Student: Squeezing a crystal ought to favour whatever makes it smaller. If the lattice contracts around a vacancy, pressure should raise the vacancy concentration, and compression in a plane should do the same with two thirds of the strength. Why should the two loads obey different rules?

Lecturer: Because that argument counts the relaxation of the lattice and omits the atom that was removed. We will keep both, starting from these premises. The crystal is a cubic slab of one element at fixed temperature T, with cube axes x, y, z and its broad faces normal to z. It has a fixed number N_a of atoms and N lattice sites, and Ω is the volume per site of the perfect, unstressed crystal at T. It holds n point defects of one kind, vacancies or self-interstitials, which are neutral and dilute. Their concentration is the site fraction C = n/N ≪ 1. Strains are small and elasticity is linear. Stress and strain are positive in tension, the pressure p is positive in compression, and k is Boltzmann's constant.

Student: With N_a fixed you cannot simply delete an atom. Where does it go?

Lecturer: To a surface, which is the source and sink of atoms. I assume that it exchanges atoms with the interior until equilibrium is reached, and that an atom added to it continues the lattice beneath and shares its strain. I also assume that the exchange leaves the area and structure of the surface, and hence its free energy, unchanged. Making a vacancy moves an interior atom to the surface and creates one site. Making an interstitial moves a surface atom into the interior and destroys one site. Therefore

N = N_a + sn,   (1)

with s = +1 for vacancies and s = −1 for interstitials.

Student: The displacements next to a defect need not be small. How can you use linear elasticity?

Lecturer: I apply it to the mean strain of the lattice and put the neighbourhood of the defect into two parameters. Our loads produce no shear in the cube axes, so the mean strain has components ε_x, ε_y, ε_z, with dilatation e = ε_x + ε_y + ε_z. The volume is V = NΩ(1 + e), and the elastic free energy per unit unstressed volume is

w = (c₁₁/2)(ε_x² + ε_y² + ε_z²) + c₁₂(ε_xε_y + ε_yε_z + ε_zε_x).   (2)

Here c₁₁ and c₁₂ are isothermal elastic constants. For three equal strains e/3, equation (2) becomes w = Ke²/2, with the bulk modulus K = (c₁₁ + 2c₁₂)/3. The crystal is taken to be stable, with K > 0 and c₁₁ > c₁₂, so that w is convex.

I take the free energy of one defect to be isotropic and linear in the mean strain, f_d − Pe, where f_d and P are the two parameters. If f₀ is the free energy per site of the perfect, unstressed crystal and S is the configurational entropy, the Helmholtz free energy, apart from the constant surface term, is

F = Nf₀ + nf_d + NΩw − nPe − TS.   (3)

Student: I see no relaxation volume in that.

Lecturer: It is contained in P. Leave the slab unloaded and minimise F over the strains. Since F is convex and symmetric in the three strains, they are equal at the minimum. We therefore minimise NΩKe²/2 − nPe, which gives e = nP/(NΩK). The volume then exceeds that of N perfect sites by NΩe = nP/K. The volume change per defect at a fixed number of sites is thus

V_r = P/K.   (4)

This defines the relaxation volume, which is negative if the lattice contracts. Isotropy means that each axis contributes one third of it. From now on I write KV_r for P.

Student: Since N changes with n, the entropy cannot be counted on a fixed lattice either.

Lecturer: Then we differentiate with (1) included. Let a defect have m equivalent states per lattice site, with m = 1 for an undistorted vacancy. Dilute, indistinguishable defects have (mN)ⁿ/n! arrangements, and Stirling's formula for large n gives S = kn[ln(mN/n) + 1]. With dN/dn = s,

dS/dn = k ln(m/C) + skC.   (5)

The change of N supplies the last term, which vanishes in the dilute limit.

Now let Φ be the thermodynamic potential appropriate to the load, minimised over the strains that are free to adjust. It has the form Φ = Nf₀ + nf_d + Φ_el − TS, where Φ_el collects the terms containing strain or load. Define Δg as dΦ_el/dn at fixed N_a in the limit C → 0. The equilibrium condition dΦ/dn = 0 then reads

f_d + sf₀ + Δg + kT ln(C/m) = 0.

The left side increases with C, so this is a minimum. Solving for C gives

kT ln(C/C₀) = −Δg,   C₀ = m exp[−(f_d + sf₀)/(kT)].   (6)

It remains to find Δg for each load. Both expressions will vanish at zero load, so C₀ is the concentration in the unstressed crystal.

Student: Take pressure first. A surface with something pressing on it is hardly free.

Lecturer: It is free to gain and lose atoms, although it carries the normal stress −p. Immerse the slab in a fluid at pressure p that neither reacts with it nor dissolves in it. The potential is the Gibbs energy F + pV, and the three strains are again equal by symmetry, so we minimise

NΩKe²/2 − nKV_r e + pNΩ(1 + e).

The derivative with respect to e vanishes at e = −p/K + nV_r/(NΩ). Substituting this value gives

Φ_el = NΩ[p − (1/2)p²/K] + npV_r − (1/2)n²KV_r²/(NΩ).   (7)

Differentiate with respect to n, using dN/dn = s. The first term gives sΩ[p − (1/2)p²/K] and the second gives pV_r. The derivative of the third is of order C and drops out in the dilute limit. Hence

Δg = p(V_r + sΩ) − (1/2)sΩp²/K.   (8)

The term pV_r is the one in your argument. The term spΩ is the work done against the fluid when the surface moves to add or remove one site.

Student: Then in-plane tension should give two thirds of the whole volume V_r + sΩ, because it acts along two of the three axes.

Lecturer: That depends on which surface moves. Clamp the slab so that ε_x = ε_y = ε is fixed. Let a broad face, normal to z and free of traction, be the sole source and sink, so that new sites add to the thickness. The clamps do no work, and the potential is F itself, minimised over ε_z. Equation (2) becomes

w = (c₁₁ + c₁₂)ε² + 2c₁₂εε_z + c₁₁ε_z²/2.

Complete the square with u = ε_z + 2c₁₂ε/c₁₁:

w = Mε² + c₁₁u²/2,   M = c₁₁ + c₁₂ − 2c₁₂²/c₁₁ = 3(1 − c₁₂/c₁₁)K.   (9)

In the perfect slab the normal stress is ∂w/∂ε_z = c₁₁u, so the traction-free face requires u = 0. The in-plane stress is then

σ = c₁₁ε + c₁₂(ε + ε_z) = Mε,

which identifies M as the biaxial modulus. I use σ = Mε as the measure of the load. By the second form of M in (9), the dilatation is

e = 2ε(1 − c₁₂/c₁₁) + u = (2/3)σ/K + u.

The strain-dependent part of (3) is therefore

NΩ(σ²/M + c₁₁u²/2) − (2/3)nV_rσ − nKV_r u.

Its minimum lies at u = nKV_r/(NΩc₁₁), where it takes the value

Φ_el = NΩσ²/M − (2/3)nV_rσ − (1/2)n²K²V_r²/(NΩc₁₁).   (10)

Differentiating with dN/dn = s and letting C → 0 gives

Δg = −(2/3)V_rσ + sΩσ²/M.   (11)

The site volume has no term linear in σ, because the face that moves carries no traction and no work is done on it. The new site does have to be strained to match the slab, and that costs the elastic energy Ωσ²/M.

Student: You fixed the strain, yet you state the answer in terms of stress. If I hang weights on the edges instead, they do work whenever a defect forms.

Lecturer: Include that work. The edge force is proportional to the stress times the thickness, and the thickness is proportional to N, so constant force means constant τ = NΩσ. The weights add −2τε to the potential, one τε for each in-plane direction. In (10) write Mε for σ and omit the n² term, which does not contribute to Δg. We must now minimise

NΩMε² − (2/3)nV_r Mε − 2τε

over ε as well. The minimum is at ε = (τ + nV_r M/3)/(NΩM), with

Φ_el = −(τ + nV_r M/3)²/(NΩM).

Its derivative at constant τ and n → 0 is −(2/3)τV_r/(NΩ) + sτ²/(N²ΩM). With τ = NΩσ this is (11) again, so clamps and weights give the same concentration.

Inserting (8) and (11) into (6), we have

kT ln[C(p)/C₀] = −p(V_r + sΩ) + (1/2)sΩp²/K,   (12)

kT ln[C(σ)/C₀] = (2/3)V_rσ − sΩσ²/M.   (13)

The slopes at constant temperature and zero load are the result we were after:

−kT ∂ln C/∂p = V_r + sΩ,   kT ∂ln C/∂σ = (2/3)V_r.   (14)

The first slope is called the formation volume. Subtracting 3/2 times the second from the first leaves sΩ, whatever the value of V_r, so the sign of this combination distinguishes vacancies from interstitials.

Student: The second slope rests on your choice of source. What if the atoms went to a loaded edge?

Lecturer: An edge face carries the normal tension σ, so the load does the additional work σΩ for every site added there. To first order Δg acquires the term −sΩσ, and the slope becomes (2/3)V_r + sΩ. An edge and a broad face thus demand different concentrations at the same nonzero σ, and no single value of C is in equilibrium with both. That is why the biaxial result needs the traction-free face as its sole source. Under hydrostatic pressure every face carries the same normal stress, and all of them demand the same C.

Student: I also distrust the coupling −Pe. A defect could change the stiffness, or distort along one cube axis.

Lecturer: A change of stiffness adds a term quadratic in strain to the free energy of the defect. That alters the p² and σ² terms of (12) and (13), but it has zero slope at zero load and leaves (14) intact.

For a distortion along x, replace −Pe by −(P₁ε_x + P₂ε_y + P₂ε_z), and include the two equivalent defects oriented along y and z. The three orientations are equally populated at zero load, and C is the sum of their concentrations. To first order in strain, the mean of their three Boltzmann factors is the Boltzmann factor of their mean coupling, which is −(P₁ + 2P₂)e/3. So (14) holds for such a defect too, with KV_r = (P₁ + 2P₂)/3.

Student: And if I count defects per unit volume instead of per site?

Lecturer: The number density is ρ = C/[Ω(1 + e)]. In the dilute limit e = −p/K under pressure and e = (2/3)σ/K under biaxial stress. Differentiating ln ρ = ln C − ln[Ω(1 + e)] at zero load gives

−kT ∂ln ρ/∂p = V_r + sΩ − kT/K,   kT ∂ln ρ/∂σ = (2/3)(V_r − kT/K).

Equation (14) as written therefore refers to the site fraction, for dilute neutral defects in a linearly elastic cubic crystal that is in equilibrium with the stated surface.

Student: Then put numbers to my first claim. What happens to vacancies in germanium under 0.5 GPa of pressure at 850 K?

Lecturer: Take the compiled values c₁₁ = 129 GPa and c₁₂ = 48 GPa for germanium (Råsander 2015, temperature not stated), and let the model use them as the isothermal constants at 850 K. They give K = 75 GPa and M = 141 GPa. For the volumes I assume Ω = 23 Å³ and V_r = −9 Å³, a lattice that contracts around the vacancy as you proposed. The numbers that follow rest on these two assumed parameters and belong to the model.

With s = +1 the formation volume is V_r + Ω = 14 Å³. It is positive, so the crystal as a whole grows when a vacancy forms, despite the contraction. The linear term of (8) is p(V_r + Ω) = 43.7 meV. The quadratic term lowers this by (1/2)Ωp²/K = 0.239 meV, less than one percent of it, leaving Δg = 43.5 meV. With kT = 73.2 meV, equation (12) gives

C(p)/C₀ = 0.553.

For in-plane compression of the same magnitude, σ = −p, equation (11) gives Δg = −18.5 meV, and (13) gives

C(σ)/C₀ = 1.29.

In this model your claim holds for the in-plane load, which raises the vacancy concentration by 29 percent. Hydrostatic pressure lowers it by 45 percent, because the work of placing the removed atom on the loaded surface exceeds the work recovered from the contraction of the lattice.

The two loads drive the vacancy concentration in opposite directions, as you see from (12) and (13) plotted against the compressive load for germanium at 850 K, with the assumed Ω = 23 Å³ and V_r = −9 Å³. Both curves are almost straight on the logarithmic scale, so the slopes (14) account for nearly the whole effect. The third curve keeps only the term pV_r of (8), as your argument did, and it rises with pressure where the full result falls.

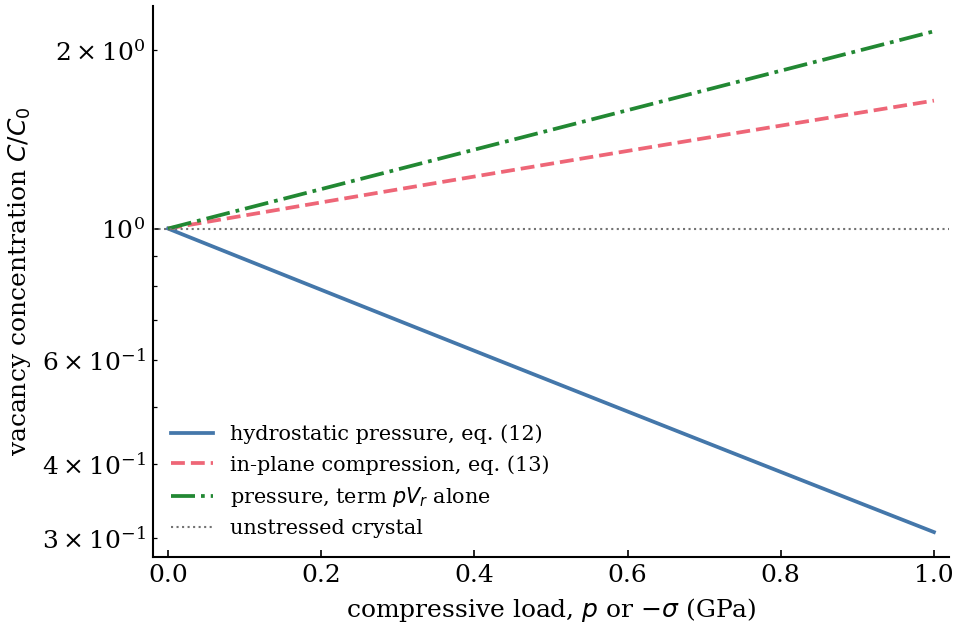

